**Critical volume and barrier for a strained island: steep Ge domes on Si**

**1. Result to be derived**

A coherent island of fixed shape and volume V, grown out of a flat strained layer, has the excess energy

G(V) = a V^(2/3) − b V, with a > 0 and b > 0.

- a: surface cost, in J/m².
- b: elastic relaxation per volume, in J/m³.

G has one maximum, at

V* = (2a/(3b))³, with height G* = 4a³/(27b²).

The premises below give both terms, and then a and b for a dome.

**2. Premises and conventions**

P1. Reference: a flat Ge layer on a thick Si(001) substrate, holding the same amount of Ge as the layer with its island. G is the energy of the state with the island minus the energy of this reference.

P2. The layer is pure Ge and coherent with the substrate. There are no dislocations and no intermixing. The island is isolated.

P3. Linear elasticity holds. Island, layer and substrate share one positive definite cubic stiffness tensor C, that of Ge. The substrate is a half-space.

P4. Surface energy per area is a constant γ, the same on the layer and on the dome. It depends neither on strain nor on layer thickness. Edges carry no energy of their own.

P5. The shape is imposed: islands of different V are scaled copies of each other.

P6. γ and C do not depend on temperature.

Axes: x and y lie in the substrate plane along cubic axes, z points along the outward normal [001]. Tensile strain is positive. V is measured in the coherently strained state of the flat layer.

**3. Energy density of the flat layer**

Coherence imposes the misfit strain ε along x and y. The free top surface requires σ_zz = 0:

C11 ε_zz + 2 C12 ε = 0, so ε_zz = −2(C12/C11) ε.

The in-plane stress follows:

σ₀ = (C11 + C12) ε + C12 ε_zz = M ε,
M = C11 + C12 − 2 C12²/C11.

Only the two in-plane stress components do work, so the energy density is

w₀ = ½(σ₀ε + σ₀ε) = M ε².

**4. Why the elastic term is proportional to V**

*Step 1: transfer without relaxation.* Take the volume V evenly from a very wide layer and stack it as an island, holding it at the misfit strain of section 3. The layer loses w₀V and the island gains w₀V. The elastic energy has not changed.

*Step 2: relaxation.* Now let the solid move by a further displacement u, with strain e(u). Admissible fields u are continuous and vanish outside some finite region. Let ε₀ be the strain tensor of section 3. In the island and the layer the energy density becomes

½(ε₀ + e):C:(ε₀ + e) = w₀ + σ₀(∂u_x/∂x + ∂u_y/∂y) + ½ e:C:e,

where the colon denotes summation over paired tensor indexes. In the substrate ε₀ = 0, and the last term alone remains.

*Step 3: the layer drops out of the linear term.* At each height z inside the layer, the integral of ∂u_x/∂x + ∂u_y/∂y over the whole plane is zero, because u vanishes far away. The energy change is therefore

J[u] = σ₀ ∫_island (∂u_x/∂x + ∂u_y/∂y) dV + ½ ∫_all e:C:e dV.

The layer thickness has disappeared: by P3 the material below the island is a uniform half-space.

*Step 4: scaling.* Enlarge the island by a factor λ and replace u(x) by λu(x/λ). Strains at corresponding points are unchanged and volume elements grow by λ³. Hence J grows by λ³. The map takes admissible fields to admissible fields in both directions, so the greatest lower bound of J also grows by λ³, in proportion to V. Write it as

inf J = −r w₀ V.

The number r is the relaxed fraction. It depends on the shape and on ratios of elastic constants, but not on V. It does not depend on ε either: multiplying ε and u by a common factor t multiplies both J and w₀ by t².

*Step 5: r ≤ 1.* Add w₀V to J and collect the squares:

J[u] + w₀V = ½ ∫_island (ε₀ + e):C:(ε₀ + e) dV + ½ ∫_rest e:C:e dV ≥ 0.

*Step 6: r > 0.* Try u = s v with v = −sgn(σ₀) χ (x, y, 0). Here χ is a smooth function equal to 1 on the island and zero outside a finite region. On the island ∂v_x/∂x + ∂v_y/∂y = −2 sgn(σ₀), so

J = −2|σ₀|V s + Q s², Q = ½ ∫_all e(v):C:e(v) dV > 0.

At s = |σ₀|V/Q this equals −σ₀²V²/Q, which is negative. So r > 0 for any nonzero misfit.

Result of this section:

b = r w₀ = r M ε², with 0 < r ≤ 1.

**5. Surface term of a dome**

Model the dome as a spherical cap of curvature radius R that meets the layer at the angle θ, with 0 < θ ≤ π/2. Write c = cos θ. A larger θ means a steeper dome.

Volume, from circular slices between heights Rc and R above the sphere's centre:

V = ∫ π(R² − z²) dz = (π/3) R³ (2 + c)(1 − c)².

Curved area: 2πR²(1 − c).
Covered base area: πR² sin²θ = πR²(1 − c²).

The dome creates the curved area and removes the layer surface under its base. Island and layer are the same material in the same coherent lattice, so their contact plane costs nothing. The surface excess is

γπR²[2(1 − c) − (1 − c²)] = γπR²(1 − c)².

Divide by V^(2/3) to eliminate R:

a = γ [9π(1 − c)²/(2 + c)²]^(1/3).

Since c < 1, a > 0. With section 4 this gives G(V) = aV^(2/3) − bV.

**6. The maximum**

Differentiate:

dG/dV = (2/3) a V^(−1/3) − b.

This vanishes when V^(1/3) = 2a/(3b), which gives

**V* = (2a/(3b))³ = 8a³/(27b³).**

Insert it:

- surface part: aV*^(2/3) = 4a³/(9b²)
- elastic part: bV* = 8a³/(27b²)

Their difference is

**G* = (12 − 8)a³/(27b²) = 4a³/(27b²).**

So the surface part at the top is 3G*, and the elastic part is 2G*.

*Proof that this is the highest point.* Set x = (V/V*)^(1/3). Then G/G* = 3x² − 2x³, and

1 − G/G* = 1 − 3x² + 2x³ = (1 − x)²(1 + 2x).

For x ≥ 0 the right side is nonnegative and vanishes at x = 1 alone. Hence G ≤ G* for all V ≥ 0, with equality at V* alone.

*Direction of change.* The slope can be written

dG/dV = b[(V*/V)^(1/3) − 1].

It is positive below V* and negative above. An island smaller than V* lowers its energy by returning material to the layer; a larger one lowers it by taking material up.

*Curvature at the top.* d²G/dV² = −(2/9) a V^(−4/3), which at V* equals −9b⁴/(8a³).

*Break-even volume.* G returns to zero at V₀ = (a/b)³ = (27/8)V*. Between V* and V₀ the island gains by growing although its energy still lies above that of the flat layer.

*If the shape may change.* Growth at fixed shape is one path among those open to an island that can change shape. With the same energy function, G* is therefore an upper bound on the lowest barrier between the flat layer and a dome larger than V₀.

**7. Explicit form for the dome**

From section 5, a³ = 9πγ³(1 − c)²/(2 + c)². Hence

V* = (8πγ³/(3b³)) [(1 − c)/(2 + c)]²,
G* = (4πγ³/(3b²)) [(1 − c)/(2 + c)]².

Equating V* with the cap volume gives the critical curvature radius

R* = 2γ/[b(2 + c)].

*Check through R.* In terms of R,

G = π(1 − c)²[γR² − (b/3)(2 + c)R³].

Its derivative vanishes at R = 2γ/[b(2 + c)], the same radius.

*Dependence on misfit.* Since b = rMε² and r does not depend on ε, at fixed shape and γ

V* ∝ |ε|^(−6), G* ∝ |ε|^(−4).

Halving the misfit multiplies the barrier by 16 and the critical volume by 64.

**8. What steepness changes**

Let g = (1 − c)/(2 + c). Its derivative with respect to c is −3/(2 + c)², which is negative. A steeper dome has smaller c, hence larger g and larger a. Steepness costs surface energy.

Compare a shallower cap 1 with a steeper cap 2 at equal γ, M and ε. Since G* ∝ g²/r², the steeper dome has the lower barrier if and only if

r₂/r₁ > g₂/g₁.

The relaxed fraction must grow by a larger factor than g.

The energies at equal volume differ by

G₂ − G₁ = V^(2/3)[(a₂ − a₁) − (b₂ − b₁)V^(1/3)].

Here a₂ > a₁. Two cases follow:

- b₂ ≤ b₁: the steeper dome has the higher energy at every V > 0.
- b₂ > b₁: the steeper dome has the lower energy once V exceeds [(a₂ − a₁)/(b₂ − b₁)]³.

The second case requires greater relaxation, since b₂/b₁ = r₂/r₁. The crossing volume compares two shapes; V* is the top of the energy curve of one shape. The two volumes answer different questions.

**9. Numerical illustration: a steep Ge dome on Si(001)**

Compiled values for Ge (M. Råsander 2015, temperature not stated):

- C11 = 129 GPa
- C12 = 48 GPa

Assumed parameters of the model:

- compressive misfit strain, |ε| = 0.04
- surface energy, γ = 1 J/m²
- relaxed fraction, r = 0.6
- contact angle, θ = 45°

Given temperature: T = 900 K.

*Elastic side.*
M = C11 + C12 − 2C12²/C11 = 141 GPa.
w₀ = Mε² = 2.26 × 10⁸ J/m³.
b = rw₀ = 1.36 × 10⁸ J/m³.

*Surface side.*
c = cos θ = 0.707.
a = γ[9π(1 − c)²/(2 + c)²]^(1/3) = 0.692 J/m².

*Critical dome.*

- V* = (2a/(3b))³ = 39.3 nm³
- curvature radius R* = 5.45 nm
- height R*(1 − c) = 1.60 nm
- base diameter 2R* sin θ = 7.70 nm
- break-even volume V₀ = 133 nm³

*Barrier.*
G* = 4a³/(27b²) = 16.6 eV.
G*/(k_B T) = 215.

*Bound from r ≤ 1.* With the other inputs fixed, G* ∝ 1/r². Since r ≤ 1, it cannot lie below the value that this formula gives for r = 1, which is 5.99 eV. 

These sizes and energies belong to the model with its assumed misfit, surface energy, relaxed fraction and angle.

The island volume V is varied in the plot of G(V) = aV^(2/3) − bV, with the Ge stiffness, |ε| = 0.04, γ = 1 J/m², r = 0.6 and θ = 45° held fixed. The energy climbs to G* = 16.6 eV at V* = 39.3 nm³, then falls and reaches the level of the flat layer again at V₀ = 133 nm³. Between the two marked volumes the island lowers its energy by growing, yet still lies above the flat layer.

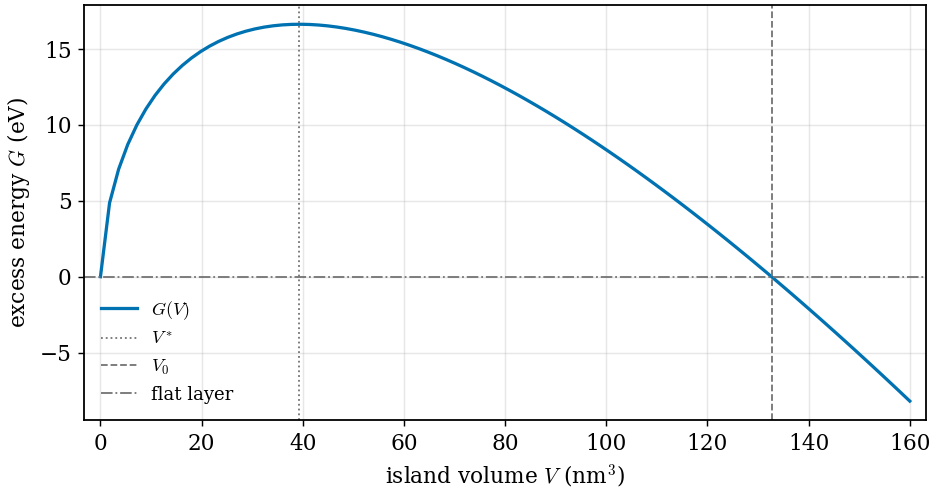

